\section*{Where does the pressure of a repeatedly pulsed vapour-draw source settle, and how fast?}

\textbf{Question.} I am modelling a vapour-draw source of TEMAZr, tetrakis(ethylmethylamido)zirconium, that feeds all the wafers of a batch atomic layer deposition tool at once. No carrier gas passes through the vessel: a valve opens, vapour leaves the headspace under its own pressure, and the valve stays closed for the rest of the cycle. If I start every pulse at the saturation pressure, I get the same dose in every cycle. But each pulse takes vapour out, and evaporation has a finite time to replace it. Does the starting pressure keep falling, or does it settle? If it settles, at what value and after how many cycles? And how should I choose the pause between pulses so that the whole batch is still supplied late in the run?

\bigskip

\textbf{Answer.} It settles. Suppose that each pulse removes a fraction $f$ of the headspace vapour, and that the deficit below the saturation pressure $P_v$ shrinks by a factor $r$ during each pause. Then the pressure at the start of a pulse tends to $P_v(1-r)/[1-(1-f)r]$, and its distance from that value is multiplied by $(1-f)r$ in every cycle. Both statements follow from a molecule balance on the headspace, which also gives the dose and the pause that a batch needs.

\subsection*{1. Premises and notation}

\begin{enumerate}
\item The headspace has a fixed volume $V$ and contains precursor vapour and no other gas. The vapour is ideal, with uniform pressure $P(t)$ and constant temperature $T$, so the headspace holds $PV/(k_BT)$ molecules, where $k_B$ is the Boltzmann constant.

\item The condensed precursor is held at the same temperature, is not used up and does not decompose. Its saturation pressure $P_v$ is a constant.

\item The net number of molecules evaporating per unit time is $K(P_v-P)/(k_BT)$. The evaporation conductance $K$ is a positive constant with the dimension of volume per time.

\item While the valve is open, $CP/(k_BT)$ molecules leave per unit time. The conductance $C$ of the valve and line is a positive constant, and the downstream pressure is set to zero. While the valve is closed, nothing leaves.

\item The valve is open for a time $t_{\mathrm{on}}$ and closed for a time $t_{\mathrm{off}}$, both positive and the same in every cycle. The pause $t_{\mathrm{off}}$ includes both purges and the co-reactant step.

\item Evaporation is switched off while the valve is open, so that drawing and refilling alternate. Section 7 removes this premise and bounds the change in the result.
\end{enumerate}

Pulses are numbered $n=1,2,3,\dots$, and $P_n$ is the pressure just before pulse $n$. A \emph{rested} source has $P_1=P_v$. The \emph{dose} $N_n$ is the number of molecules that leave the vessel in pulse $n$. A star marks the cyclic state, the one that repeats itself from cycle to cycle.

\subsection*{2. One pulse and one pause}

The number of molecules in the headspace changes at the rate of evaporation minus the rate of outflow. With the valve open, premises 1 to 4 give
\begin{equation}
\frac{V}{k_BT}\frac{dP}{dt}=\frac{K(P_v-P)}{k_BT}-\frac{CP}{k_BT}.
\end{equation}
Multiplying by $k_BT/V$ brings out two time constants, the recovery time $T_r$ and the draw time $T_d$:
\begin{equation}\label{eq:balance}
\frac{dP}{dt}=\frac{P_v-P}{T_r}-\frac{P}{T_d},
\qquad T_r=\frac{V}{K},\qquad T_d=\frac{V}{C}.
\end{equation}
With the valve closed, the last term of the differential equation is absent.

\textbf{The pulse.} By premise 6 the evaporation term is dropped, which leaves $dP/dt=-P/T_d$. Measuring $t$ from the opening of the valve, the solution is $P(t)=P_n e^{-t/T_d}$. The pressure at the end of the pulse is therefore
\begin{equation}\label{eq:pulse}
P_n'=(1-f)P_n,\qquad f=1-e^{-t_{\mathrm{on}}/T_d}.
\end{equation}
The fraction $f$ lies strictly between 0 and 1. It does not depend on $P_n$, because the outflow is linear in the pressure. Integrating the outflow over the pulse gives the dose:
\begin{equation}\label{eq:dose}
N_n=\frac{C}{k_BT}\int_0^{t_{\mathrm{on}}}P_n e^{-t/T_d}\,dt
=\frac{CT_d}{k_BT}\,fP_n
=fN_v\,\frac{P_n}{P_v}.
\end{equation}
The last step uses $CT_d=V$ and defines $N_v=P_vV/(k_BT)$, the number of molecules in a saturated headspace.

\textbf{The pause.} Define the deficit $\Delta=P_v-P$. Since $P_v$ is constant, the balance with the valve closed becomes $d\Delta/dt=-\Delta/T_r$. Measuring $t$ now from the closing of the valve,
\begin{equation}\label{eq:relax}
P_v-P(t)=(P_v-P_n')\,e^{-t/T_r}.
\end{equation}
The pause ends at $t=t_{\mathrm{off}}$, where the pressure is by definition $P_{n+1}$. Hence
\begin{equation}\label{eq:pause}
P_v-P_{n+1}=r\,(P_v-P_n'),\qquad r=e^{-t_{\mathrm{off}}/T_r}.
\end{equation}
The factor $r$ also lies strictly between 0 and 1. It is the part of the deficit that survives the pause, so a small $r$ means a nearly complete recovery.

\subsection*{3. The cyclic starting pressure}

The pulse multiplies the pressure by a constant, and the pause multiplies the deficit by a constant. Substituting \eqref{eq:pulse} into \eqref{eq:pause} and solving for $P_{n+1}$ joins the two steps into one recurrence:
\begin{equation}\label{eq:map}
P_{n+1}=(1-r)P_v+qP_n,\qquad q=(1-f)\,r.
\end{equation}
As a product of two numbers between 0 and 1, $q$ satisfies $0<q<1$.

In the cyclic state the pressure is the same before consecutive pulses. Setting $P_{n+1}=P_n=P_*$ gives
\begin{equation}\label{eq:fixed}
P_*=(1-r)P_v+qP_*.
\end{equation}
This equation is linear in $P_*$ and $1-q$ is not zero, so it has one solution:
\begin{equation}\label{eq:result}
\boxed{\;P_*=P_v\,\frac{1-r}{1-(1-f)\,r}\;}
\end{equation}
Within each cycle the pressure then falls from $P_*$ to $(1-f)P_*$ and climbs back to $P_*$.

Writing the denominator as $(1-r)+fr$ and dividing by $1-r$ gives an equivalent form,
\begin{equation}\label{eq:ratio}
\frac{P_v}{P_*}=1+\frac{fr}{1-r}.
\end{equation}
The second term is positive and finite, so $0<P_*<P_v$: the headspace neither empties nor returns to saturation. That term grows with both $f$ and $r$, so a stronger draw or a shorter pause lowers $P_*$. As $f\to0$ or $r\to0$ it vanishes and $P_*\to P_v$. As $r\to1$ at fixed $f$ it diverges and $P_*\to0$.

\subsection*{4. The approach to the cyclic state}

Subtract \eqref{eq:fixed} from \eqref{eq:map}. The constant term cancels:
\begin{equation}
P_{n+1}-P_*=q\,(P_n-P_*).
\end{equation}
Applying this relation $n-1$ times, starting from the first pulse, gives
\begin{equation}\label{eq:geometric}
\boxed{\;P_n=P_*+(P_1-P_*)\,\bigl[(1-f)\,r\bigr]^{\,n-1}\;}
\end{equation}
Because $q<1$, the second term tends to zero for any initial pressure $P_1$. Because $q>0$, that term keeps its sign, so the sequence approaches $P_*$ from one side without overshoot. For a rested source it decreases from $P_v$ towards $P_*$.

The definitions of $f$ and $r$ turn the ratio into a sum of decay exponents:
\begin{equation}\label{eq:exponent}
\ln\frac1q=\frac{t_{\mathrm{on}}}{T_d}+\frac{t_{\mathrm{off}}}{T_r}.
\end{equation}
Both parts of the cycle thus contribute to the convergence. If two runs start at different pressures, the pulse removes more vapour from the one with the higher pressure, and the pause returns less vapour to it.

For a rested source, \eqref{eq:ratio} and \eqref{eq:geometric} give the relative excess over the cyclic value,
\begin{equation}
\frac{P_n-P_*}{P_*}=\frac{fr}{1-r}\,q^{\,n-1}.
\end{equation}
Require this to be at most a tolerance $\varepsilon$. Taking logarithms and dividing by the positive number $\ln(1/q)$ gives
\begin{equation}\label{eq:settle}
n\ge 1+\frac{1}{\ln(1/q)}\,\ln\frac{fr}{(1-r)\,\varepsilon}.
\end{equation}
The smallest positive integer that satisfies this inequality is the number of the first pulse within the tolerance, and all later pulses stay within it.

\subsection*{5. The dose in the cyclic state}

By \eqref{eq:dose} the dose is proportional to the starting pressure, so it follows the same geometric law:
\begin{equation}\label{eq:doses}
N_n=N_*+(N_1-N_*)\,q^{\,n-1},\qquad
N_*=N_v\,\frac{f(1-r)}{1-(1-f)\,r}.
\end{equation}
A rested source has $N_1=fN_v$. A model that starts every pulse at saturation assigns this dose to every cycle, and so exceeds the cyclic dose by the factor $P_v/P_*$ of \eqref{eq:ratio}.

The cyclic dose equals the amount that evaporates in one pause. To see this, use \eqref{eq:result} to find the deficit at the end of a cyclic pulse:
\begin{equation}
P_v-(1-f)P_*=P_v\,\frac{1-(1-f)r-(1-f)(1-r)}{1-q}=\frac{fP_v}{1-q}.
\end{equation}
This deficit decays according to \eqref{eq:relax}. Integrating the evaporation rate of premise 3 over the pause, with $KT_r=V$, gives
\begin{equation}
\frac{K}{k_BT}\,\frac{fP_v}{1-q}\int_0^{t_{\mathrm{off}}}e^{-t/T_r}\,dt
=N_v\,\frac{f(1-r)}{1-q}=N_*.
\end{equation}
This is why the decline levels off: as the pressure falls, each pulse takes less and each pause returns more, and the two amounts agree at $P_*$.

Dividing \eqref{eq:ratio} by $f$ and using $r/(1-r)=1/(e^{t_{\mathrm{off}}/T_r}-1)$ separates the effect of the valve from that of evaporation:
\begin{equation}\label{eq:series}
\frac{N_v}{N_*}=\frac1f+\frac{r}{1-r}
=\frac1f+\frac{1}{e^{t_{\mathrm{off}}/T_r}-1}.
\end{equation}
The first term depends on the pulse and the second on the pause. Raising $f$ increases the cyclic dose, although it lowers the cyclic pressure. Since $1/f>1$, the right-hand side exceeds $1+r/(1-r)=1/(1-r)$. Together with $1-e^{-x}<x$ for $x>0$, this gives
\begin{equation}\label{eq:ceiling}
N_*<N_v(1-r)<N_v\,\frac{t_{\mathrm{off}}}{T_r}=\frac{P_vK\,t_{\mathrm{off}}}{k_BT}.
\end{equation}
The last expression is the number of molecules that would evaporate into an empty headspace during one pause. It contains neither $C$ nor $V$. Under premises 1 to 6, no enlargement of the valve or of the headspace lifts the cyclic dose above it at fixed $P_v$, $K$, $T$ and $t_{\mathrm{off}}$.

\subsection*{6. Supplying a batch}

Three further premises describe the load. The batch consists of $W$ flat wafers of diameter $D$, each coated on both faces. The self-limiting surface reaction consumes $\Gamma$ precursor molecules per unit area at saturation. A fixed fraction $\eta$ of the dose is available to the wafers and is shared equally among them. A pulse is called \emph{sufficient} if its dose is at least
\begin{equation}\label{eq:demand}
N_{\mathrm{req}}=\frac{\Gamma}{\eta}\,W\,\frac{\pi D^2}{2}.
\end{equation}
Write $d=N_{\mathrm{req}}/N_v$ for this demand as a fraction of the saturated headspace. The doses of a rested source decrease from $fN_v$ towards $N_*$, so there are three cases.

If $d>f$, the first pulse is insufficient, and so are all later ones, whatever the pause. If $N_{\mathrm{req}}\le N_*$, every pulse is sufficient. In the remaining case, $N_*<N_{\mathrm{req}}\le fN_v$, the run begins with sufficient pulses and then falls short. By \eqref{eq:doses}, pulse $n$ is sufficient when $q^{\,n-1}\ge(N_{\mathrm{req}}-N_*)/(N_1-N_*)$. Taking logarithms, the number of sufficient pulses is
\begin{equation}\label{eq:count}
n_{\mathrm{s}}=1+\left\lfloor\frac{1}{\ln(1/q)}\,
\ln\frac{N_1-N_*}{N_{\mathrm{req}}-N_*}\right\rfloor,
\end{equation}
where $\lfloor x\rfloor$ is the largest integer not exceeding $x$.

To supply a run of any length we need $N_*\ge N_{\mathrm{req}}$. By \eqref{eq:series} this is equivalent to
\begin{equation}\label{eq:condition}
\frac1f+\frac{1}{e^{t_{\mathrm{off}}/T_r}-1}\le\frac1d.
\end{equation}
For $d<f$ the difference $1/d-1/f=(f-d)/(fd)$ is positive. Moving $1/f$ to the right and taking reciprocals gives $e^{t_{\mathrm{off}}/T_r}-1\ge fd/(f-d)$, so the pause must satisfy
\begin{equation}\label{eq:tmin}
t_{\mathrm{off}}\ge t_{\min}=T_r\ln\left(1+\frac{fd}{f-d}\right).
\end{equation}
This time diverges as $d$ approaches $f$ from below. If the pause is fixed and the valve is adjustable, solving \eqref{eq:condition} for $f$ gives
\begin{equation}\label{eq:fmin}
f\ge f_{\min}=\left(\frac1d-\frac{r}{1-r}\right)^{-1},\qquad d<1-r.
\end{equation}
The condition $d<1-r$ makes the bracket larger than 1, so that $f_{\min}<1$. It is the first inequality of \eqref{eq:ceiling} applied to the demand.

\subsection*{7. Evaporation during the pulse}

Now drop premise 6 and keep premises 1 to 5. A tilde marks the quantities of this version. With the valve open, \eqref{eq:balance} can be written as $dP/dt=(P_s-P)/\tau$, where
\begin{equation}
\frac1\tau=\frac1{T_r}+\frac1{T_d},\qquad P_s=P_v\,\frac{\tau}{T_r}<P_v.
\end{equation}
The pressure during pulse $n$ is then
\begin{equation}\label{eq:open}
P(t)=P_s+(\tilde P_n-P_s)\,e^{-t/\tau}.
\end{equation}
Define $\rho=e^{-t_{\mathrm{on}}/T_r}$ and $s=e^{-t_{\mathrm{on}}/\tau}=(1-f)\rho$, with $f$ still given by \eqref{eq:pulse}. The pulse ends at the pressure $(1-s)P_s+s\tilde P_n$. The pause is unchanged, so \eqref{eq:pause} gives
\begin{equation}
\tilde P_{n+1}=(1-r)P_v+r(1-s)P_s+sr\,\tilde P_n.
\end{equation}
This recurrence has the form of \eqref{eq:map}, and the steps of Sections 3 and 4 apply again. The approach is geometric with ratio $\tilde q=sr=\rho q$, and the limit is
\begin{equation}\label{eq:full}
\tilde P_*=\frac{(1-r)P_v+r(1-s)P_s}{1-\rho q}.
\end{equation}
Integrating the outflow with the pressure \eqref{eq:open} gives the corresponding dose,
\begin{equation}\label{eq:fulldose}
\tilde N_*=\frac{C}{k_BT}\left[P_s\,t_{\mathrm{on}}+(\tilde P_*-P_s)\,\tau\,(1-s)\right].
\end{equation}

\textbf{Upper bound on the pressure.} Since $\tau<T_r$,
\begin{equation}
(1-s)P_s=\frac{P_v}{T_r}\int_0^{t_{\mathrm{on}}}e^{-t/\tau}\,dt
<\frac{P_v}{T_r}\int_0^{t_{\mathrm{on}}}e^{-t/T_r}\,dt=(1-\rho)P_v.
\end{equation}
The numerator of \eqref{eq:full} is therefore less than $(1-r)P_v+r(1-\rho)P_v=(1-\rho r)P_v$, and
\begin{equation}\label{eq:upper}
\tilde P_*<P_v\,\frac{1-\rho r}{1-(1-f)\rho r}<P_v.
\end{equation}
The middle expression is \eqref{eq:result} with the whole cycle time in place of the pause.

\textbf{Lower bound on the pressure.} In the cyclic state, \eqref{eq:open} is a weighted mean of $P_s$ and $\tilde P_*$, both of which lie below $P_v$. Hence $P<P_v$ throughout the pulse, and \eqref{eq:balance} gives
\begin{equation}
\frac{d}{dt}\left(Pe^{t/T_d}\right)=\frac{P_v-P}{T_r}\,e^{t/T_d}>0.
\end{equation}
The pulse thus ends above $(1-f)\tilde P_*$. Inserting this into \eqref{eq:pause} yields $\tilde P_*>(1-r)P_v+q\tilde P_*$, which rearranges to $\tilde P_*>P_*$.

\textbf{Size of the difference.} Divide \eqref{eq:upper} by \eqref{eq:result}. Because $1-\rho q>1-q$, the quotient $\tilde P_*/P_*$ is less than $(1-\rho r)/(1-r)$. The function $1-e^{-x}$ is strictly concave and vanishes at $x=0$, so $(1-e^{-x})/x$ decreases for $x>0$. Comparing its values at $x=(t_{\mathrm{on}}+t_{\mathrm{off}})/T_r$ and $x=t_{\mathrm{off}}/T_r$ shows that $(1-\rho r)/(1-r)<(t_{\mathrm{on}}+t_{\mathrm{off}})/t_{\mathrm{off}}$. Altogether,
\begin{equation}\label{eq:bound}
0<\frac{\tilde P_*-P_*}{P_*}<\frac{t_{\mathrm{on}}}{t_{\mathrm{off}}}.
\end{equation}
Under premises 1 to 5, evaporation during the pulse raises the cyclic starting pressure by a fraction smaller than $t_{\mathrm{on}}/t_{\mathrm{off}}$, for any values of the two time constants.

\subsection*{8. Numerical illustration: a TEMAZr source shared by a batch}

Take a source at $T=350\,\mathrm{K}$ that feeds $W=50$ wafers of diameter $D=300\,\mathrm{mm}$, with $t_{\mathrm{on}}=1\,\mathrm{s}$ and $t_{\mathrm{off}}=20\,\mathrm{s}$. The following are assumed parameters of a model system, so the results belong to that model and are not properties of TEMAZr:
\begin{itemize}
\item saturation pressure $P_v=100\,\mathrm{Pa}$ and headspace volume $V=3000\,\mathrm{cm^3}$;
\item evaporation conductance $K=50\,\mathrm{cm^3/s}$ and line conductance $C=1500\,\mathrm{cm^3/s}$;
\item saturation uptake $\Gamma=1\,\mathrm{nm^{-2}}$ and available fraction $\eta=0.5$.
\end{itemize}

The time constants are $T_r=60\,\mathrm{s}$ and $T_d=2\,\mathrm{s}$. They give $f=0.393$, $r=0.717$ and a convergence ratio $q=0.435$. Equation \eqref{eq:result} then gives
\begin{equation}
P_*=50.1\,\mathrm{Pa},
\end{equation}
about half the saturation pressure. By \eqref{eq:settle}, a rested source is within $1\,\%$ of this value from pulse $7$ onwards.

The saturated headspace holds $N_v=6.21 \times 10^{19}$ molecules. The first dose is $N_1=2.44 \times 10^{19}$ molecules and the cyclic dose is $N_*=1.22 \times 10^{19}$. The demand \eqref{eq:demand} is $N_{\mathrm{req}}=1.41 \times 10^{19}$ molecules, or $d=0.228$, which lies between the two doses. The run develops as follows.

\begin{center}
\begin{tabular}{ccc}
\hline
Pulse $n$ & $P_n$ (Pa) & $N_n/N_{\mathrm{req}}$ \\
\hline
1 & $100.0$ & $1.728$ \\
2 & $71.8$ & $1.241$ \\
3 & $59.6$ & $1.029$ \\
4 & $54.2$ & $0.937$ \\
5 & $51.9$ & $0.897$ \\
6 & $50.9$ & $0.880$ \\
7 & $50.5$ & $0.872$ \\
cyclic & $50.1$ & $0.866$ \\
\hline
\end{tabular}
\end{center}

In agreement with \eqref{eq:count}, the first $3$ pulses are sufficient and the later ones are not. The first dose could supply $86$ wafers, whereas the cyclic dose supplies $43$.

Including evaporation during the pulse, \eqref{eq:full} gives $\tilde P_*=51.1\,\mathrm{Pa}$. This is $2.0\,\%$ above $P_*$, inside the bound of $5.0\,\%$ from \eqref{eq:bound}. The dose \eqref{eq:fulldose} is $0.892$ times the demand, so the cyclic pulse remains insufficient.

Under premises 1 to 6, either of two changes supplies all $50$ wafers in every cycle. With the pause unchanged, \eqref{eq:fmin} requires $f\ge0.537$; by \eqref{eq:pulse}, the threshold corresponds to a line conductance $1.54$ times the assumed one. With the valve unchanged, \eqref{eq:tmin} requires the pause to be lengthened from $20\,\mathrm{s}$ to at least $t_{\min}=25.9\,\mathrm{s}$.

Equation \eqref{eq:series} sets the cyclic dose for each choice of pause, and the figure shows this dose relative to the demand of the 50 wafers, with $f=0.393$ and $T_r=60\,\mathrm{s}$ held fixed. The dose $N_*$ rises steeply for short pauses, meets the demand at $t_{\min}$, and then gains less and less as it approaches the first dose $N_1$ of a rested source. The dose $\tilde N_*$ of \eqref{eq:fulldose}, which includes evaporation during the pulse, lies slightly higher, so a pause of $t_{\min}$ is sufficient in that version too.

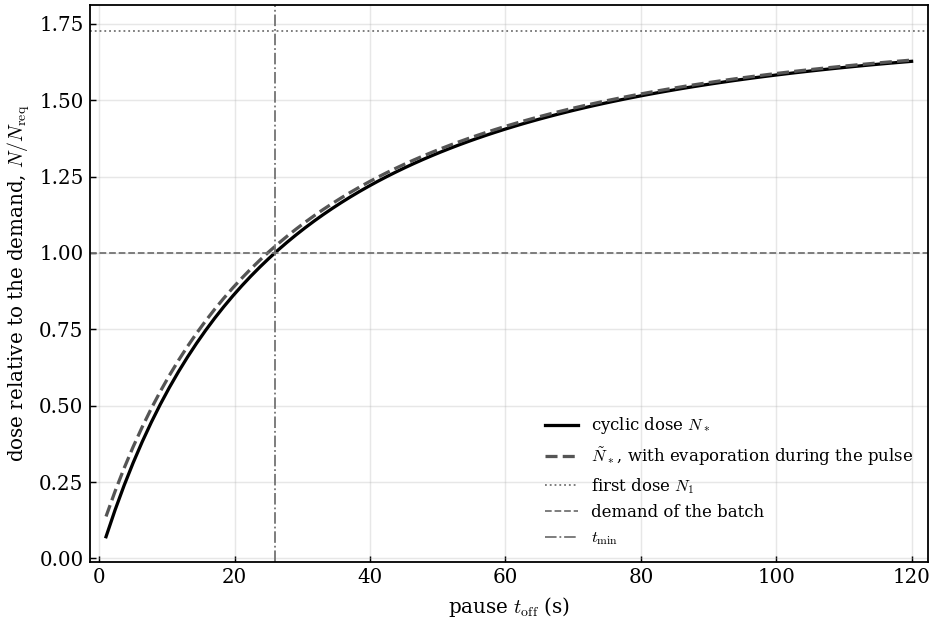

